# Secondary cascade spectrum of a pumped metal film

A photon absorbed in a metal creates an electron and a hole, and each of them scatters into further electrons and holes. The problems below derive the energy spectrum of this cascade and apply it to a gold film.

**Conventions and premises**

- Energies are measured from the Fermi level. A quasiparticle of energy $x>0$ is an electron at $x$ above the Fermi level or a hole at $x$ below it.
- The Fermi sea is at zero temperature. The density of states is constant over the energies in use, on both sides of the Fermi level.
- Random-$k$ approximation: momentum conservation is dropped, and every energy-conserving collision has the same squared matrix element.
- Excitation is weak and uniform in the film. Excited carriers neither block final states nor collide with each other.
- Electron–electron scattering is the one relaxation process in the model. Phonons and loss of carriers from the film are left out.

## Problem 1. How fast does a quasiparticle scatter?

An electron of energy $E$ drops to $E_1$ and lifts an electron from $E_3$ below the Fermi level to $E_2$ above it. Find how the lifetime depends on $E$.

**Solution.** Energy conservation reads $E=E_1+E_2+E_3$, with all three energies positive. Fermi's golden rule sums over the final states:

$$\frac{1}{\tau(E)}=C\int_0^\infty\! dE_1\int_0^\infty\! dE_2\int_0^\infty\! dE_3\;\delta(E-E_1-E_2-E_3).$$

The constant $C$ contains the squared matrix element, the densities of states and the counting factor for the two like electrons. The delta function removes $E_3$ and leaves the area of the triangle $E_1+E_2<E$:

$$\frac1{\tau(E)}=C\int_0^E (E-E_1)\,dE_1=\frac{C E^2}{2}.$$

Hence $\tau\propto E^{-2}$. The model is symmetric between electrons and holes, so a hole of energy $E$ has the same lifetime.

## Problem 2. Where do the products land?

One quasiparticle disappears at $E$ and three appear. Find the energy density of the products and their mean energy.

**Solution.** Fix one product at energy $x$. The other two share $E-x$, and the delta function leaves an interval of length $E-x$ for one of them. Dividing by the full area $E^2/2$ gives the probability density of that product:

$$p(x|E)=\frac{2(E-x)}{E^2},\qquad 0<x<E.$$

The integral in Problem 1 treats the three energies alike, so each product has this density. Their total density is

$$K(x|E)=3p(x|E)=\frac{6(E-x)}{E^2}.$$

Its integral is 3, the number of products. Its first moment is

$$\int_0^E x\,K(x|E)\,dx=\frac{6}{E^2}\left(\frac{E^3}{2}-\frac{E^3}{3}\right)=E,$$

so energy is conserved and the mean energy per product is $E/3$.

## Problem 3. What power law does the cascade follow?

Let $N(x)$ be the number of quasiparticles per volume and energy, electrons and holes together. A source creates $S(x)$ of them per volume, energy and time. Find the steady spectrum far below the source energies.

**Solution.** Quasiparticles leave $x$ by scattering and arrive from higher energies:

$$\frac{\partial N(x)}{\partial t}=S(x)-\frac{N(x)}{\tau(x)}+\int_x^\infty K(x|E)\,\frac{N(E)}{\tau(E)}\,dE .$$

Define the scattering flux $F(x)=N(x)/\tau(x)$, the number of collisions per volume, energy and time. In the steady state

$$F(x)=S(x)+\int_x^\infty \frac{6(E-x)}{E^2}\,F(E)\,dE .$$

Now move the source to very high energy, so that $S=0$ at the energies considered, and try $F=Ax^{-s}$. The integral converges for $s>0$ and gives

$$A\int_x^\infty 6\left(E^{-s-1}-xE^{-s-2}\right)dE
=6\left(\frac1s-\frac1{s+1}\right)A\,x^{-s}=\frac{6}{s(s+1)}\,A\,x^{-s}.$$

The trial function reproduces itself if the factor in front of $A\,x^{-s}$ is 1, which means

$$(s-2)(s+3)=0 .$$

The roots are $2$ and $-3$, and convergence selects $s=2$. Therefore $F\propto x^{-2}$. With $\tau\propto x^{-2}$ the population follows as

$$N=F\tau\propto x^{-4}.$$

The same equations serve for a pump pulse. Integrate the rate equation over time: at any $x>0$ the population is zero before the pulse and decays to zero after it, so the left side vanishes. $N$, $F$ and $S$ then stand for their time integrals.

## Problem 4. What sets the height of the spectrum?

A source injects $S_0$ quasiparticles per volume and time at the single energy $E_0$. Find the flux below $E_0$, including its prefactor.

**Solution.** Below $E_0$ the flux consists of products of the injected particles and products of later collisions:

$$F(x)=\frac{6S_0(E_0-x)}{E_0^2}+\int_x^{E_0}\frac{6(E-x)}{E^2}F(E)\,dE .$$

Two derivatives with respect to $x$ turn this into

$$F''(x)=\frac{6}{x^2}F(x),\qquad F(E_0)=0,\qquad F'(E_0)=-\frac{6S_0}{E_0^2}.$$

The general solution is $F=Ax^{-2}+Bx^3$. The first condition gives $B=-A/E_0^5$. The second gives $-(5/E_0^3)\,A=-6S_0/E_0^2$, so $A=6S_0E_0/5$ and

$$F(x)=\frac{6S_0}{5E_0}\left[\left(\frac{E_0}{x}\right)^2-\left(\frac{x}{E_0}\right)^3\right].$$

The second term is smaller than the first by the factor $(x/E_0)^5$, so the power law of Problem 3 emerges as $x/E_0\to0$. Its prefactor contains the source through the injected power density $P=S_0E_0$ alone:

$$F(x)\to\frac{6}{5}\,\frac{P}{x^2}.$$

## Problem 5. What flux does a photon source produce?

The pump has photon energy $E_p$, and $G$ photons are absorbed per volume and time. Use the random-$k$ approximation for absorption too. Find $F(x)$ for $0<x<E_p$.

**Solution.** A photon lifts an electron from $y$ below the Fermi level to $E_p-y$ above it. With constant density of states and matrix element, every $y$ between 0 and $E_p$ is equally likely. Electrons and holes are thus each created uniformly over this range:

$$S(x)=\frac{2G}{E_p},\qquad 0<x<E_p .$$

The injected power density is $\int_0^{E_p} xS\,dx=GE_p$, as it must be.

Since $S$ is constant, two derivatives of the steady balance again give $F''=(6/x^2)\,F$. At the upper edge the integral and its first derivative vanish, so $F(E_p)=2G/E_p$ and $F'(E_p)=0$. Write $w=x/E_p$ and

$$F=\frac{2G}{E_p}R(w),\qquad R(w)=a\,w^{-2}+b\,w^3 .$$

The conditions are $a+b=1$ and $-2a+3b=0$. They give $a=3/5$ and $b=2/5$:

$$R(w)=\frac{3}{5w^2}+\frac{2w^3}{5}.$$

For $w\to0$ the flux tends to $\frac{6}{5}\,GE_p/x^2$, which is the prefactor of Problem 4 with $P=GE_p$.

## Problem 6. What is the electron population?

Photoemission detects electrons, whereas $N$ also counts holes. Find the electron population $n_e(x)$ and its local exponent.

**Solution.** An electron collision produces two electrons and one hole. A hole collision produces two holes and one electron. The separate fluxes obey

$$F_e=S_e+\int_x^{E_p}p\,(2F_e+F_h)\,dE,\qquad
F_h=S_h+\int_x^{E_p}p\,(2F_h+F_e)\,dE .$$

Here $S_e=S_h=G/E_p$, so the difference $D=F_e-F_h$ satisfies $D=\int_x^{E_p}p\,D\,dE$. Two derivatives give $D''=2D/x^2$ with $D(E_p)=D'(E_p)=0$, and the solution of this problem is $D=0$. Electrons therefore carry half the flux. Multiplying by $\tau=2/(Cx^2)$ gives

$$n_e(x)=\frac{F\tau}{2}=n_0\left(\frac{3}{5w^4}+\frac{2w}{5}\right),\qquad n_0=\frac{2G}{CE_p^3}.$$

The local exponent is

$$\frac{d\ln n_e}{d\ln x}=-m(w),\qquad m(w)=\frac{12-2w^5}{3+2w^5}.$$

It tends to $-4$ for $w\to0$, the cascade law, and equals $-2$ at $w=1$.

Call an electron *primary* from its creation by a photon until its first collision. The primary population is $S_e\tau=n_0/w^2$. Hence $R(w)$ is also the ratio of all excited electrons to primary ones at the same energy.

## Problem 7. Gold film under infrared pumping

A gold film with a (111) surface is pumped at $E_p=$ 1.55 eV. A probe of photon energy $E_q=$ 4.65 eV lifts excited electrons into vacuum. The work function is $\Phi=$ 5.33 eV (compiled value, Patra 2017). Apply the model to this film. Which part of the cascade can the probe reach, how much of it is secondary, and what temperature would its slope suggest?

**Solution.**

*Window.* An electron at $x$ leaves with kinetic energy

$$E_{\rm kin}=x+E_q-\Phi,$$

measured from the vacuum level just outside the surface. Since $E_q<\Phi$, one probe photon cannot emit an electron from the zero-temperature Fermi sea. Emission requires

$$x>x_t=\Phi-E_q,$$

which is 0.68 eV. The window extends from there to $E_p$, and the largest kinetic energy is 0.87 eV. The scaled threshold is $w_t=x_t/E_p=$ 0.439.

*Secondary share.* Integrate $n_e$ over the window:

$$\int_{x_t}^{E_p}n_e\,dx=\frac{n_0E_p}{5}\left(w_t^{-3}-w_t^2\right).$$

The primary electrons contribute $n_0E_p(w_t^{-1}-1)$. The secondary fraction is therefore

$$Q=1-\frac{5\,(w_t^{-1}-1)}{w_t^{-3}-w_t^2},$$

which gives $Q=$ 0.451. Both $G$ and $C$ have cancelled, so neither the absorbed power nor the lifetime is needed.

*Apparent temperature.* A Boltzmann tail $e^{-x/k_BT}$ has the logarithmic slope $-1/(k_BT)$. Equating this to the slope of the cascade at $x$ defines

$$T_{\rm app}(x)=\frac{x}{k_B\,m(x/E_p)} .$$

| $x$ (eV) | $E_{\rm kin}$ (eV) | all/primary, $R$ | exponent $-m$ | $T_{\rm app}$ (K) |
|---|---|---|---|---|
| 0.68 | 0 | 3.15 | −3.95 | 2000 |
| 0.8 | 0.12 | 2.31 | −3.88 | 2390 |
| 1.2 | 0.52 | 1.19 | −3.22 | 4330 |
| 1.55 | 0.87 | 1 | $-2$ | 8990 |

At the threshold the model has more than three excited electrons for each primary one. At the upper edge all are primary. Reading the population near threshold as the initial photoexcitation would therefore overestimate the latter by the factor $R$.

The electron energy $x$ is varied up to $E_p$ in the plot of all excited electrons, the primary ones and the limiting cascade law, each in units of $n_0$, with the pump photon energy fixed at $E_p=$ 1.55 eV. The full population follows the cascade law at low energy and leaves it within the probe window, to the right of $x_t$, to meet the primary population at $E_p$.

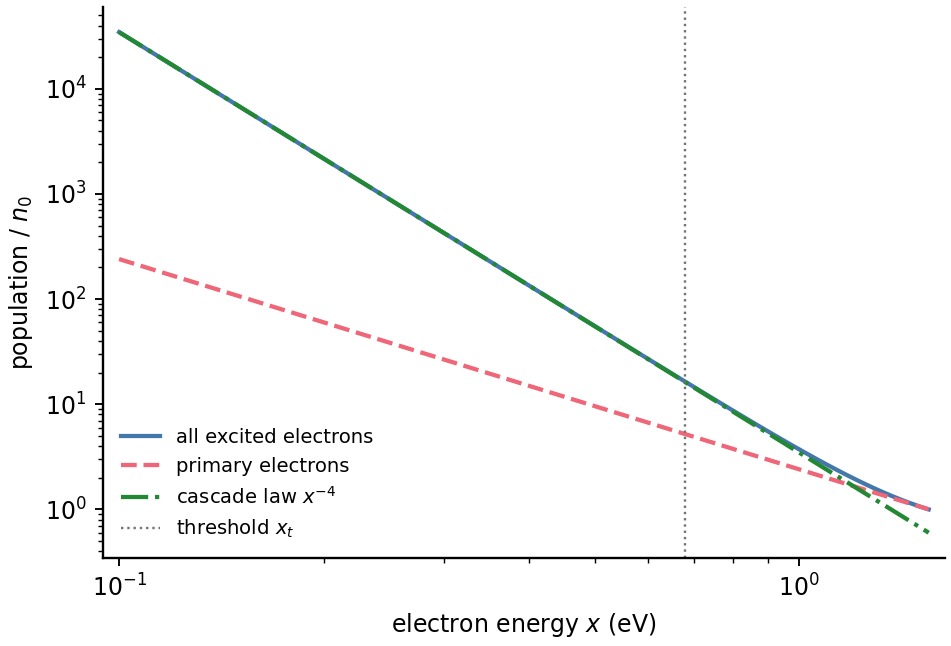

The apparent temperature at the upper edge exceeds that at the threshold, so no single Boltzmann factor describes the window. The Fermi sea of the model is at zero temperature throughout. A finite slope in this spectrum is thus no proof of a heated electron gas: the steady cascade produces it by itself, with $T_{\rm app}\to x/(4k_B)$ for $x\ll E_p$.

For a pump pulse, the same ratios and slopes hold for the time-integrated population, by the argument of Problem 3.